# The Källén–Lehmann representation and the response of the pole weight

The pole of a propagator shares a fixed total weight with the continuum. The sign and size of a change in the pole weight $Z$ therefore follow from what the continuum gains or loses. Answer each **Predict** question before reading on.

## 1. A propagator is a sum over masses

In Sections 1–3, $\hbar=c=1$ and the metric is $(+,-,-,-)$. Let $\phi$ be a local Hermitian scalar field with these premises:

- The vacuum is Poincaré invariant and $\langle0|\phi|0\rangle=0$.
- The states are complete, have positive norm, and have momenta in the forward light cone.
- The field connects the vacuum to one-particle states of mass $m>0$ and to other states with squared invariant mass $s\ge s_0>m^2$.
- The interaction contains no derivatives and the field has not been rescaled, so that $[\partial_t\phi(t,\mathbf x),\phi(t,\mathbf y)]=-i\delta^3(\mathbf x-\mathbf y)$.

Inserting a complete set of states of four-momenta $p_k$ gives

$$\langle0|\phi(x)\phi(0)|0\rangle=\sum_k|\langle0|\phi(0)|k\rangle|^2\,\mathrm e^{-ip_k\cdot x}.$$

Collect the states of equal momentum. By Lorentz invariance their total strength is a function of $p^2$:

$$(2\pi)^3\sum_k\delta^4(p-p_k)\,|\langle0|\phi(0)|k\rangle|^2=\theta(p^0)\,\sigma(p^2).$$

The left side is a sum of squared moduli, so $\sigma\ge0$. With $E_s=\sqrt{\mathbf p^2+s}$,

$$\langle0|\phi(x)\phi(0)|0\rangle=\int ds\,\sigma(s)\int\frac{d^3p}{(2\pi)^3\,2E_s}\,\mathrm e^{-iE_st+i\mathbf p\cdot\mathbf x}.$$

The inner integral is the correlation function of a free field of squared mass $s$, and time ordering turns it into the free Feynman propagator. Define $iG(p^2)=\int d^4x\,\mathrm e^{ip\cdot x}\langle0|T\phi(x)\phi(0)|0\rangle$ and separate the one-particle term, $\sigma(s)=Z\,\delta(s-m^2)+\rho(s)$. The result is the Källén–Lehmann representation,

$$G(p^2)=\frac{Z}{p^2-m^2+i0}+\int_{s_0}^\infty\frac{\rho(s)\,ds}{p^2-s+i0},\qquad Z\ge0,\quad\rho\ge0.$$

## 2. The commutator fixes the total

> **Predict.** Does a heavy state contribute more to the equal-time commutator than a light state of the same weight, or less?

At spatial momentum $\mathbf p$, each mass contributes to $\langle0|[\phi(x),\phi(0)]|0\rangle$ the factor

$$\frac{\mathrm e^{-iE_st}-\mathrm e^{iE_st}}{2E_s}=-\frac{i\sin E_st}{E_s}.$$

Its time derivative at $t=0$ is $-i$ for every $s$, so heavy and light states count equally. The canonical commutator then requires $\int\sigma\,ds=1$:

$$Z+\int_{s_0}^\infty\rho(s)\,ds=1,\qquad\text{hence}\qquad0\le Z\le1.$$

A free field has $\rho=0$ and $Z=1$. Conversely, $Z=1$ forces $\rho=0$, so the two-point function is that of a free field of mass $m$. By the Jost–Schroer theorem, a local field obeying our premises with this two-point function is free. An interacting field therefore has $Z<1$.

> **Predict.** Can the continuum cancel the pole at large momentum and make $G$ fall as $1/p^4$?

At spacelike momentum, $p^2=-Q^2$,

$$-Q^2G(-Q^2)=Z\,\frac{Q^2}{Q^2+m^2}+\int_{s_0}^\infty\rho(s)\,\frac{Q^2}{Q^2+s}\,ds.$$

No term is negative, and each fraction rises to 1 as $Q^2$ grows. By monotone convergence the right side tends to $Z+\int\rho\,ds=1$. Thus $G\to1/p^2$ in this limit: it cannot fall faster.

## 3. The photon: change the cutoff or the mass

For the photon take the transverse potential in Coulomb gauge, where norms are positive and the commutator is canonical. The transverse projector is a common factor, and the sum rule reads $Z_3+\int\rho\,ds=1$, with $Z_3$ the weight of the pole at $p^2=0$.

We work to first order in the fine-structure constant $\alpha$ and take as input the one-loop density of electron–positron pairs, with $m$ now the electron mass:

$$\rho(s)=\frac{\alpha}{3\pi s}\left(1+\frac{2m^2}{s}\right)\sqrt{1-\frac{4m^2}{s}},\qquad s\ge4m^2.$$

Its integral diverges logarithmically, so we define the regulated theory by keeping $s\le\Lambda^2$.

> **Predict.** How does $Z_3$ change when $\Lambda$ is raised tenfold? How does it change when $m$ is doubled instead?

Far above threshold, $\rho\,ds\to(\alpha/3\pi)\,d\ln s$, so each unit of $\ln s$ takes the same weight from the pole. A tenfold cutoff adds $2\ln10$ units, which predicts $\delta Z_3=$ −0.00357. Doubling $m$ moves the threshold up by $2\ln2$ units, which predicts a gain of 0.00107.

For the calculation substitute $\beta=\sqrt{1-4m^2/s}$, with upper limit $\beta_\Lambda=\sqrt{1-4m^2/\Lambda^2}$:

$$1-Z_3=\frac{\alpha}{3\pi}\int_0^{\beta_\Lambda}\frac{\beta^2(3-\beta^2)}{1-\beta^2}\,d\beta=\frac{\alpha}{3\pi}\left[\ln\frac{1+\beta_\Lambda}{1-\beta_\Lambda}-2\beta_\Lambda+\frac{\beta_\Lambda^3}{3}\right].$$

For $\Lambda\gg m$ this becomes

$$Z_3=1-\frac{\alpha}{3\pi}\left[\ln\frac{\Lambda^2}{m^2}-\frac53\right],$$

where the constant $5/3$ belongs to our cutoff on $s$. At $\Lambda/m=$ 1000 the full integral gives $Z_3=$ 0.99059. The tenfold cutoff gives 0.98703 and the doubled mass gives 0.99167, confirming both predictions.

The first-order expression turns negative once $\ln(\Lambda^2/m^2)$ exceeds $3\pi/\alpha+5/3$, which is 1293. The bound $Z_3\ge0$ rules it out beyond that point.

## 4. A level in a doped semiconductor

From here on we use SI units, restore $\hbar$, and set the temperature to zero. Let $c^\dagger$ put an electron into a given level, and let $|0\rangle$ be a normalised eigenstate of energy $E_0$. Inserting eigenstates into the retarded propagator gives

$$G(E)=\int\frac{A(E')\,dE'}{E-E'+i0},$$

$$A(E)=\sum_k|\langle k|c^\dagger|0\rangle|^2\,\delta(E-E_k+E_0)+\sum_k|\langle k|c|0\rangle|^2\,\delta(E+E_k-E_0).$$

Again $A\ge0$, and the anticommutator fixes the total: $\int A\,dE=\langle0|\{c,c^\dagger\}|0\rangle=1$. A quasiparticle pole in $G$ therefore has $0\le Z\le1$.

**The model.** The level is localised at a point in a model semiconductor of background permittivity $\epsilon=\epsilon_r\epsilon_0$. Carriers of density $n$ and mass $m^*$ fill $\nu$ isotropic, parabolic, spin-degenerate valleys, so that $k_F=(3\pi^2n/\nu)^{1/3}$ and $v_F=\hbar k_F/m^*$. We assume that they respond through one undamped plasmon branch, with

$$\frac{\epsilon(q,\omega)}{\epsilon}=1-\frac{\omega_p^2}{\omega^2-u^2q^2},\qquad\omega_p^2=\frac{ne^2}{\epsilon m^*},\qquad u=\frac{v_F}{\sqrt3}.$$

This choice of $u$ makes the static limit the Thomas–Fermi form $1+k_s^2/q^2$, with $k_s=\omega_p/u$.

Write $V_q=e^2/(\epsilon q^2)$ and $\omega_q^2=\omega_p^2+u^2q^2$. The screened interaction is then $V_q+V_q\,\omega_p^2/(\omega^2-\omega_q^2)$. In a volume $\Omega$, exchange of a boson with coupling $g_q$ gives the interaction $2\Omega g_q^2\omega_q/[\hbar(\omega^2-\omega_q^2)]$. Matching it to the second term fixes the coupling in the model Hamiltonian:

$$H=E_d\,c^\dagger c+\sum_{\mathbf q}\hbar\omega_q\,b_{\mathbf q}^\dagger b_{\mathbf q}+c^\dagger c\sum_{\mathbf q}g_q\,(b_{\mathbf q}+b_{\mathbf q}^\dagger),\qquad g_q^2=\frac{\hbar\omega_p^2V_q}{2\Omega\,\omega_q}.$$

Here $E_d$ is the bare energy of the level and $b_{\mathbf q}^\dagger$ creates a plasmon. The state $|0\rangle$ has the level empty and no plasmons.

> **Predict.** At lowest order the continuum takes the weight $a=\sum_{\mathbf q}(g_q/\hbar\omega_q)^2$, so that $Z\approx1-a$. What keeps $Z$ from turning negative when $a>1$?

Filling the level displaces each oscillator by $\lambda_q=g_q/\hbar\omega_q$ and lowers the energy by $\Delta=\sum_{\mathbf q}g_q^2/\hbar\omega_q$. The old vacuum is a coherent state of the displaced oscillators, so mode $\mathbf q$ holds a Poisson-distributed number of quanta with mean $\lambda_q^2$. Independent Poisson numbers add to a Poisson number. The states with $N$ plasmons thus carry the weight

$$P_N=\mathrm e^{-a}\frac{a^N}{N!},\qquad\sum_{N=0}^\infty P_N=1.$$

The term $N=0$ is the pole at $E_d-\Delta$. The others form a continuum of satellites that starts $\hbar\omega_p$ above it. Hence

$$Z=\mathrm e^{-a},$$

and the higher orders keep $Z$ within its bounds at any coupling.

To evaluate the sums, replace $\sum_{\mathbf q}$ by $\Omega\int q^2dq/2\pi^2$ and put $x=q/k_s$:

$$a=\frac{e^2}{4\pi^2\epsilon\hbar u}\int_0^\infty\frac{dx}{(1+x^2)^{3/2}}=\frac{e^2}{4\pi^2\epsilon\hbar u},$$

$$\Delta=\frac{e^2k_s}{4\pi^2\epsilon}\int_0^\infty\frac{dx}{1+x^2}=\frac\pi2\,a\,\hbar\omega_p.$$

**The reference case.** Assume $n=$ 10¹⁹ cm$^{-3}$, $m^*=$ 0.3 free-electron masses, $\epsilon_r=$ 12 and $\nu=$ 1. All results below belong to this model. It has $a=$ 0.391 and a quasiparticle weight $Z=$ 0.677. The one-plasmon satellite carries 0.264, and the higher satellites carry the remaining 0.059.

## 5. Change one parameter at a time

Since $u\propto(n/\nu)^{1/3}/m^*$, the formulas above give

$$a\propto\frac{m^*\nu^{1/3}}{\epsilon_r\,n^{1/3}},\qquad\Delta\propto\frac{(m^*)^{1/2}\,\nu^{1/3}\,n^{1/6}}{\epsilon_r^{3/2}}.$$

A change that multiplies $a$ by $\kappa$ turns $Z$ into $Z^\kappa$. The weight rises for $\kappa<1$ and falls for $\kappa>1$.

### More carriers

> **Predict.** The density is raised eightfold. Screening strengthens and $\Delta$ grows. Does the pole lose weight?

It gains weight, because $a$ is set by the ratio $\Delta/\hbar\omega_p$. The shift grows by $\sqrt2$ while the plasmon energy grows by $\sqrt8$. So $\kappa=1/2$, and the weight should rise to $\sqrt Z=$ 0.823.

### A larger permittivity

> **Predict.** Doubling $\epsilon_r$ lowers the plasmon energy, so plasmons cost less to excite. Which way does $Z$ move?

The plasmon energy falls by a factor $\sqrt2$, but the weaker Coulomb interaction reduces $\Delta$ by a factor $\sqrt8$. Again $\kappa=1/2$, and the weight should rise to $\sqrt Z$.

### Heavier carriers

> **Predict.** Doubling $m^*$ raises $\Delta$ by $\sqrt2$, just as the eightfold density did. Is the effect on $Z$ the same?

It has the opposite sign, because the plasmon energy now falls by a factor $\sqrt2$. This gives $\kappa=2$, and the weight should drop to $Z^2=$ 0.458.

### More valleys

> **Predict.** The same carriers are spread over six valleys. The plasmon energy $\hbar\omega_p$ is unchanged. Is $Z$ unchanged too?

Each valley holds fewer carriers, so $v_F$ and $u$ fall by a factor $6^{1/3}$. Every mode with $q>0$ becomes softer and is displaced further. With $\kappa=6^{1/3}$ the weight should drop to 0.492.

### The calculation

Recomputing $k_F$, $u$, $\omega_p$ and $a$ from the changed inputs confirms all four predictions.

| Case | $\hbar\omega_p$ (meV) | $\Delta$ (meV) | $a$ | $Z$ | $\delta Z$ |
|---|---|---|---|---|---|
| Reference | 61.9 | 38.0 | 0.391 | 0.677 | 0 |
| $n\to8n$ | 175 | 53.7 | 0.195 | 0.823 | 0.146 |
| $\epsilon_r\to2\epsilon_r$ | 43.8 | 13.4 | 0.195 | 0.823 | 0.146 |
| $m^*\to2m^*$ | 43.8 | 53.7 | 0.782 | 0.458 | -0.219 |
| $\nu\to6$ | 61.9 | 69.0 | 0.710 | 0.492 | -0.185 |

By the sum rule, the satellites change by $-\delta Z$ in each row.

Compared with the reference curve of $Z$ against density ($m^*=$ 0.3 free-electron masses, $\epsilon_r=$ 12, $\nu=$ 1), the curve for doubled permittivity lies higher at every $n$, while those for doubled mass and for six valleys lie lower. All four rise with $n$ and have the same shape on the logarithmic axis, because $a$ depends only on the combination $n\epsilon_r^3/(\nu\,m^{*3})$. Doubling $\epsilon_r$ shifts the curve to densities eight times lower, doubling $m^*$ to densities eight times higher, and six valleys to densities six times higher.

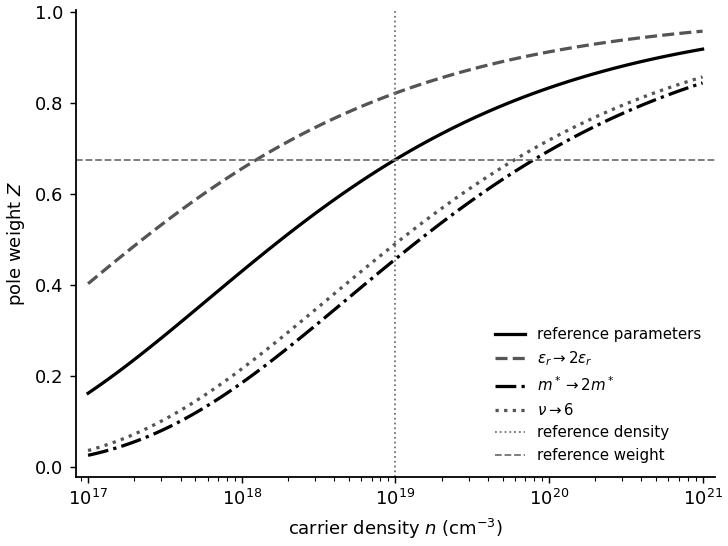

### A small change

> **Predict.** At which value of $Z$ is the pole most sensitive to a small relative change of density?

Near $Z=1$ the continuum has little weight to give back, and near $Z=0$ a change of $a$ rescales a small number. The largest response should lie between them. Differentiation gives

$$\frac{\partial Z}{\partial\ln n}=\frac{a\,\mathrm e^{-a}}{3}=-\frac13\,Z\ln Z,$$

which peaks at $a=1$, where $Z=1/\mathrm e$. In the reference case the slope is 0.0881. Multiplying $n$ by 1.1 should then add 0.0084 to $Z$, and the full formula gives 0.0083.

### A wider level

> **Predict.** The point charge is replaced by a cloud of density proportional to $\mathrm e^{-r^2/R^2}$, with an assumed radius $R=$ 2 nm. What happens to $Z$?

The coupling $g_q$ acquires the form factor $\mathrm e^{-q^2R^2/4}$. Each mode takes less weight, so $Z$ must rise. The factor multiplying $a$ is

$$\kappa=\int_0^\infty\frac{\mathrm e^{-bx^2}\,dx}{(1+x^2)^{3/2}},\qquad b=\frac{k_s^2R^2}{2}.$$

For an estimate, replace the Gaussian by a sharp cut at $x=1/\sqrt b$, which gives $\kappa\approx1/\sqrt{1+b}$. With $b=$ 0.80, this predicts $Z\approx$ 0.75. Numerical integration gives $\kappa=$ 0.638 and $Z=$ 0.779. The integrand is positive, so $\kappa>0$ and $Z<1$ at every finite radius.

### Undoing a change

> **Predict.** Return to the point level with doubled $m^*$. Which density restores the reference weight, and is the whole spectrum restored with it?

Keeping $m^*/n^{1/3}$ fixed requires the eightfold density, 8 × 10¹⁹ cm$^{-3}$. Then $a$, and with it every $P_N$, returns to its reference value. The energies do not: $\omega_p\propto\sqrt{n/m^*}$ doubles, and so does $\Delta$. The pole again has the weight 0.677, but the gap to its first satellite is now 124 meV.